Ultraviolet erase of a floating gate to a conductance-weighted potential

Premises and conventions

A floating gate at potential V is coupled through constant capacitances C_i > 0 to electrodes held at constant potentials V_i. Its charge is

Q = Σ C_i(V − V_i) = C_T(V − V_C),   (1)

where C_T = Σ C_i, and V_C = Σ C_iV_i/C_T is the potential of the uncharged gate. Steady ultraviolet light, switched on at t = 0, drives photoemission currents across the oxides; no other current flows. Let I_i(u_i), with u_i = V − V_i, be the conventional current from the gate to electrode i, so that a positive current brings electrons to the gate. Charge conservation gives

C_T dV/dt = −S(V),   S(V) = Σ I_i(V − V_i).   (2)

Statement

A. Linear currents. If I_i = G_iu_i at all voltages traversed, with constant G_i ≥ 0 and G_T = Σ G_i > 0, then

V(t) = V_G + [V(0) − V_G] exp(−t/τ),   V_G = Σ G_iV_i/G_T,   τ = C_T/G_T.   (3)

The residual charge is

Q_∞ = C_T Σ (G_i/G_T − C_i/C_T)V_i.   (4)

It vanishes for arbitrary electrode voltages if and only if all ratios G_i/C_i are equal.

B. Saturating or asymmetric currents. If each I_i is continuous and nondecreasing, with I_i(0) = 0, then S has a zero V_∞ in the range spanned by the electrode potentials. If the slopes I_i′ exist there and have a positive sum, the gate tends to V_∞, and

V_∞ = Σ g_iV_i/Σ g_i,   τ_∞ = C_T/Σ I_i′.   (5)

Here g_i = I_i(u_i)/u_i is the chord conductance (the slope, if u_i = 0), and τ_∞ is the time constant of the final approach. Chords and slopes are both taken at V_∞.

The model cell

A single-poly analogue cell is trimmed through an ultraviolet window. Electrode 1 is the control well, held at U = 5 V. Electrode 2 is the transistor's source, drain and body, held at 0 V. The gate starts uncharged. The assumed capacitances are C_1 = 70 fF and C_2 = 30 fF, and the assumed zero-bias conductances are G_1 = 4 fA/V and G_2 = 1 fA/V. The assumed current law is

I_i = −G_iw₋ for u_i < −w₋,
I_i = G_iu_i for −w₋ ≤ u_i ≤ w₊,
I_i = G_iw₊ for u_i > w₊,   (6)

with assumed knee voltages w₋ = 0.4 V and w₊ = 2 V. It saturates in both directions, and asymmetrically. Electron flow from the gate to the well is limited to b = G_1w₋ = 1.60 fA, and that from the transistor to the gate to a = G_2w₊ = 2 fA. All numbers below belong to this model.

The trimmed quantity is the threshold shift ΔV_th, the change of well voltage that restores the gate to the potential it would have without charge. By (1), ΔV_th = −Q/C_1. The trim counts as settled when V is within δ = 10 mV of its end point.

A wrong attempt

The following reasoning is wrong, and so are its answers.

(W1) The gate starts at V_C = C_1U/C_T = 3.50 V.

(W2) The conductances are G_1 and G_2, so S(V) = G_1(V − U) + G_2V.

(W3) The gate therefore rises to V_G = G_1U/G_T = 4 V, with τ = 20 s.

(W4) It settles after τ ln[(V_G − V_C)/δ] = 78.2 s, and its final charge is C_T(V_G − V_C) = +50 fC.

The symptom

At the claimed end point, equal currents must enter and leave the gate, each of size G_2V_G = 4 fA. This is 2.50 times the limit b of emission from the gate towards the well, and it exceeds a as well. The claimed steady state needs more electrons than the light releases. Inserting V_G into the actual law (6) gives S = a − b = 0.400 fA instead of zero, so the gate cannot rest there.

The faulty line

Line (W2) uses the zero-bias slopes outside the interval in which they describe the currents. Already at t = 0, u_1 = −1.50 V lies below −w₋ and u_2 = 3.50 V lies above w₊. Both paths are saturated, and the premise of statement A fails.

Proof and mended derivation

For linear currents, S = G_TV − Σ G_iV_i = G_T(V − V_G). Equation (2) becomes d(V − V_G)/dt = −(V − V_G)/τ, whose solution is (3). Putting V = V_G in (1) gives (4). This linear form in the V_i vanishes identically if and only if every coefficient vanishes, which means G_i/C_i = G_T/C_T for every i. Conversely, if the ratios share any common value, summation shows that value to be G_T/C_T. This proves A.

Under the premises of B, S ≤ 0 at the lowest electrode potential and S ≥ 0 at the highest, so continuity supplies a zero. Since S is nondecreasing, a positive slope at that zero makes it unique. By (2), V then rises when below V_∞ and falls when above it, and so tends to V_∞. Writing each current there as g_i(V_∞ − V_i) turns S = 0 into the weighted mean in (5). The denominator is positive, because no chord is negative and a path with positive slope has a positive chord. Expanding S to first order in V − V_∞ gives τ_∞. This proves B.

In the model cell, both paths are saturated for w₊ < V < U − w₋, an interval that contains V_C. There S = a − b > 0, so the gate falls along a straight line:

V(t) = V_C − (a − b)t/C_T.   (7)

It reaches w₊ at t_1 = C_T(V_C − w₊)/(a − b) = 375 s. Below w₊ the transistor path is linear while the well path stays saturated. Hence S = G_2V − b, and for t ≥ t_1

V(t) = V_∞ + (w₊ − V_∞) exp[−(t − t_1)/τ_∞],   V_∞ = b/G_2,   τ_∞ = C_T/G_2.   (8)

The end point V_∞ = 1.60 V lies between 0 and w₊, so no further knee is crossed. The settling time is t_1 + τ_∞ ln[(w₊ − V_∞)/δ].

This agrees with (5). The well path has the chord conductance g_1 = b/(U − V_∞) = 0.471 fA/V and zero slope, while the transistor path has chord and slope both equal to G_2. The saturated path thus helps to fix the end point but adds nothing to the final relaxation rate.

How does saturation change the course of the gate potential during the exposure? The plot compares the mended V(t) of (7) and (8) with the wrong linear result for the model cell at U = 5 V, both starting from V_C = 3.50 V. The wrong curve rises quickly to V_G = 4 V, whereas the mended one falls along a straight line, reaches the knee w₊ at t₁ = 375 s, and only then relaxes exponentially to V_∞ = 1.60 V.

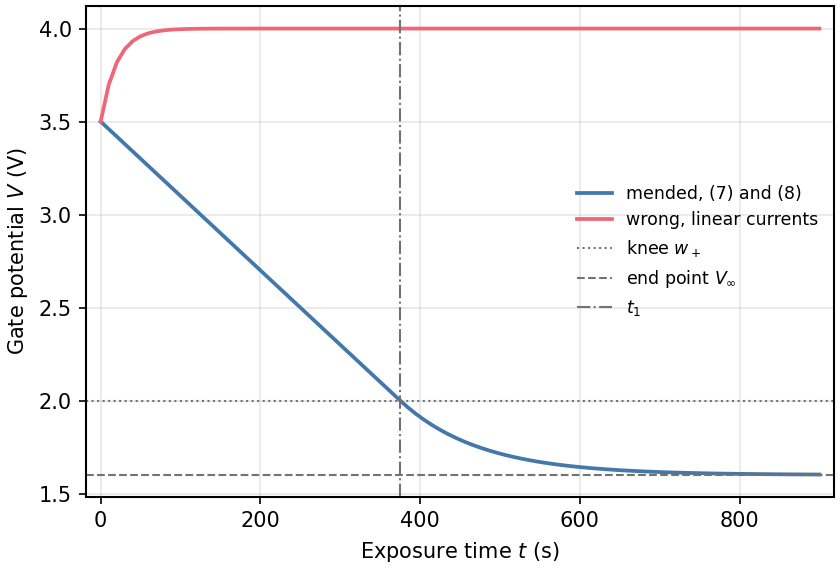

Size of the error

End potential: wrong 4 V, mended 1.60 V.
Residual charge: wrong +50 fC, mended −190 fC.
Threshold shift: wrong −0.714 V, mended +2.71 V.
Final time constant: wrong 20 s, mended 100 s.
Settling time: wrong 78.2 s, mended 744 s.

The attempt gives the wrong sign of the stored charge and misses the threshold by 3.43 V. An exposure stopped at the time given in (W4) ends on the ramp (7), with a charge of −31.3 fC.

The error depends on the trim voltage. At V = V_G the path voltages are u_1 = −G_2U/G_T and u_2 = G_1U/G_T. As U rises from zero, the well path of this cell reaches its knee first, at

U* = G_Tw₋/G_2 = 2 V.

For 0 ≤ U ≤ U*, V_G is a zero of the actual S and is the correct end point. For U > U*, the end point stays at b/G_2 = G_1U*/G_T, and the linear formula overestimates it by

V_G − V_∞ = (G_1/G_T)(U − U*),

which is 2.40 V at the chosen trim voltage.